# Ripple spacing beside a ferroelectric domain wall

Across a flat 180° domain wall, the polarization $P$ reverses along a fixed axis and then settles to its bulk value $P_0$. In a model with an energy cost $g$ for slope and $h$ for bending, a tail $P-P_0\propto e^{-kx}$ is possible only if

$$\frac{f''}{k^2}+hk^2=g,$$

where $x$ is the distance from the wall and $f''$ is the curvature of the bulk energy at $P_0$. The figure tests this condition for real $k$. The coefficients are rough values for the Sn₂P₂(S,Se)₆ family, and $f''$ is inversely proportional to the susceptibility $\chi$.

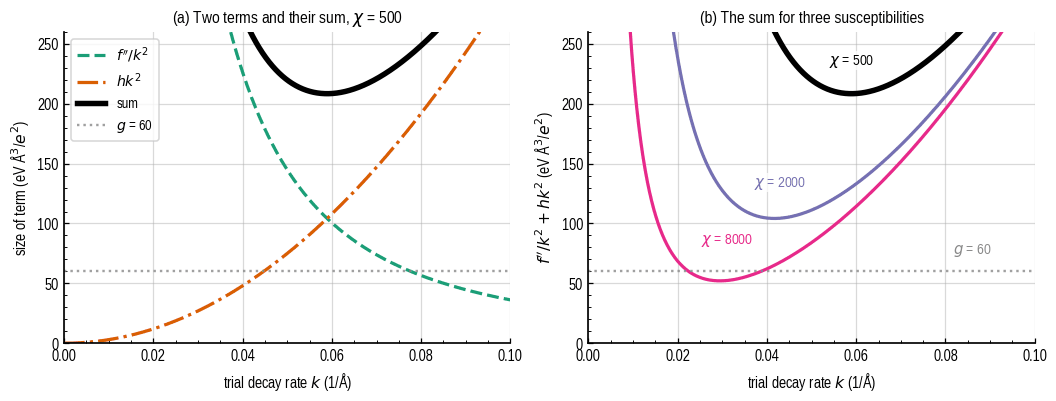

In panel (a), the black sum never comes down to the dotted line, so no real $k$ works. The decay rate must be complex, $k=a\pm ib$, and the tail oscillates as it decays. Its successive extrema, alternately above and below $P_0$, lie $\pi/b$ apart. That distance is not plotted, but the lowest point of the black curve is enough to find it.

**From the minimum to the ripple**

Call the position of the minimum $k_0$ and its height $m$. The product of the two terms, $f''h$, doesn't depend on $k$, so their sum is smallest where they are equal. This gives

$$k_0^2=\sqrt{f''/h},\qquad m=2hk_0^2.$$

The condition for the tail is a quadratic equation in $k^2$. When its roots are complex, their product gives $a^2+b^2=k_0^2$, and half their sum gives $a^2-b^2=g/(2h)=k_0^2\,g/m$. Subtracting,

$$b=k_0\sqrt{\frac{1-g/m}{2}}.$$

**Reading the values**

The bottom of the black curve is flat, which makes its position hard to judge. The crossing of the teal and orange curves marks the same $k$ much more sharply: $k_0=0.059\pm0.001$ Å⁻¹.

For the height the flatness helps, since a small sideways error hardly matters. Read $m$ at the bottom of the black curve, to within about 3 units, and divide the dotted line's 60 by it. You should get $g/m\approx0.29$. Then

$$b\approx0.059\sqrt{\frac{0.71}{2}}\approx0.035\ \text{Å}^{-1},\qquad \frac{\pi}{b}\approx89\ \text{Å}.$$

The uncertainty in $k_0$ shifts the spacing by about 1.5 Å, and that in $m$ by only about 0.3 Å. The estimate is therefore **89 ± 2 Å**, or about 9 nm. The error covers the reading alone, not the roughness of the coefficients.

**How fast the ripple fades**

From one extremum to the next, the height shrinks by the factor

$$e^{-\pi a/b}=\exp\left(-\pi\sqrt{\frac{1+g/m}{1-g/m}}\right)\approx0.014\text{ to }0.015.$$

Here $k_0$ has cancelled. The horizontal axis sets the length scale of the ripple, while the relative fading depends only on how high the minimum stands compared with the dotted line.

**The same estimate at higher susceptibility**

Now try the blue curve in panel (b). No crossing marks its minimum, but the one in panel (a) still serves. Only $f''$ changes with $\chi$, so $k_0\propto\chi^{-1/4}$, and a fourfold susceptibility divides the earlier $k_0$ by $\sqrt2$. Read the height $m$ from the blue minimum, again to within about 3 units. The spacing should come out near 160 Å, uncertain by about 6 Å, with position and height each contributing about half.

The spacing has grown by a factor of about 1.8, although $k_0$ has fallen only by a factor of about 1.4. The rest comes from the smaller gap above the dotted line: as $m$ approaches $g$, $b$ tends to zero and the extrema move ever farther apart.

The magenta curve has passed that point. It cuts the dotted line twice, and each cut is a real decay rate, so the tail is a sum of two plain exponentials. There is no longer a repeating ripple whose spacing could be estimated.